## Triangle, samples, aliases

A VCSEL is driven by a square wave with equal on and off times at 100 MHz, with zero rise time. The pixel multiplies the returning light by a ±1 square gate of the same frequency and averages. Noise is left out. The gate averages to zero, so constant light drops out. Scaled to peak 1, the correlation is a triangle of period $2\pi$:

$$T(\theta)=1-\frac{2|\theta|}{\pi}\quad(|\theta|\le\pi),\qquad T(\theta)=\frac{8}{\pi^2}\sum_{m\ \mathrm{odd}>0}\frac{\cos m\theta}{m^2}.$$

For a target at distance $d$, the phase is $\phi=4\pi fd/c$. With $N\ge3$ gate phases $\theta_n=2\pi n/N$, $n=0,\dots,N-1$, the samples are $S_n=T(\phi-\theta_n)$, and the estimate $\phi_{\rm est}$ is the phase of

$$Z=\frac2N\sum_n S_n e^{i\theta_n}.$$

**Predict:** which harmonics reach $Z$?

Harmonic $m$ brings the sums $\sum_n e^{i(1\mp m)\theta_n}$, which vanish unless $N$ divides $1\mp m$. So $m=kN+1$ enters as $e^{im\phi}$ and $m=kN-1$ as $e^{-im\phi}$. For $N=4$,

$$Z=\frac{8}{\pi^2}e^{i\phi}\left(1+\frac{e^{-4i\phi}}{9}+\frac{e^{4i\phi}}{25}+\cdots\right)=S_0+iS_1.$$

The bracket has period $\pi/2$ in $\phi$, and so has the error $\phi_{\rm est}-\phi$.

## A wrong attempt

**This solution is wrong.** It seeks the depth error at $d$ = 0.6 m.

1. The phase is $\phi$ = 2.52 rad, so $x=2\phi/\pi$ = 1.60.
2. The samples are $S_0=1-x$ and $S_1=x$.
3. Since $S_0<0<S_1$, $\phi_{\rm est}=\pi+\arctan\frac{x}{1-x}$ = 1.93 rad.
4. The depth error is $c(\phi_{\rm est}-\phi)/(4\pi f)$ = −140 mm.

**Predict:** which of these numbers cannot be a sample?

## Symptom and faulty line

Line 2 claims $S_1$ = 1.60, but the triangle never exceeds 1. The expression $S_1=x$ belongs to $0\le\phi\le\pi/2$. Beyond $\pi/2$ the argument $\phi-\pi/2$ has passed the peak, and $S_1$ must descend.

**Predict:** what replaces $x$ in the second quadrant?

## Mended derivation

For $\pi/2\le\phi\le\pi$,

$$S_0=1-x,\qquad S_1=1-\frac2\pi\left(\phi-\frac\pi2\right)=2-x.$$

With the reflected coordinate $y=2-x$, the phase of $S_0+iS_1$ is

$$\phi_{\rm est}=\pi-\arctan\frac{y}{1-y}.$$

Here $y$ = 0.399 and $\phi_{\rm est}$ = 2.56 rad. The phase error is 0.0407 rad, and the depth error is **9.71 mm**. The slip shifted the calculated depth by 149 mm and reversed the sign of the error.

The faulty depth error grows ever more negative with distance, whereas the mended one dips slightly, turns positive and returns to zero. Both are plotted across the second quadrant, $\pi/2\le\phi\le\pi$, for a modulation frequency of 100 MHz, with the worked example at $d$ = 0.6 m marked. The two curves start out together at the near end, so the slip shows least just past $\phi=\pi/2$.

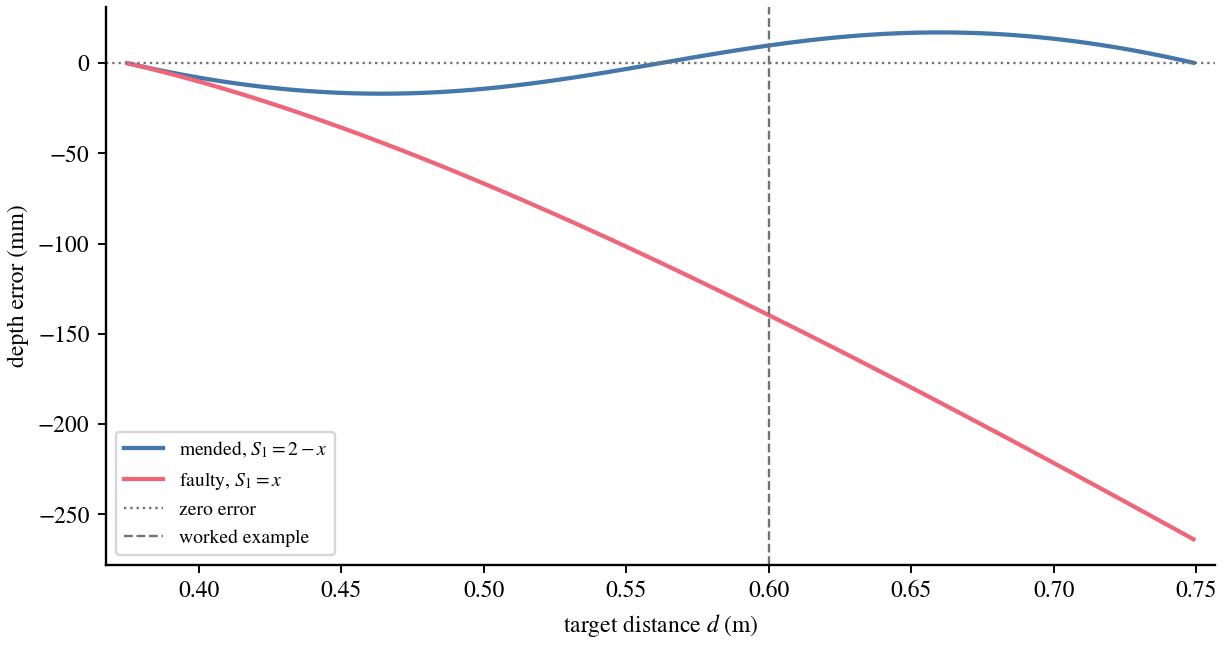

## Peak error

**Predict:** must each quadrant be searched?

No: the error has period $\pi/2$, so the first quadrant suffices. There

$$\varepsilon(x)=\arctan\frac{x}{1-x}-\frac{\pi x}{2},\qquad \varepsilon'(x)=\frac{1}{(1-x)^2+x^2}-\frac\pi2.$$

Setting $\varepsilon'=0$ gives

$$x_\pm=\frac12\left(1\pm\sqrt{\frac4\pi-1}\right).$$

The error vanishes at both ends of the quadrant, and $\varepsilon(1-x)=-\varepsilon(x)$. The two extremes therefore have equal size, $|\varepsilon(x_\pm)|$ = 0.0711 rad. At 100 MHz the wiggling error peaks at **±17.0 mm**.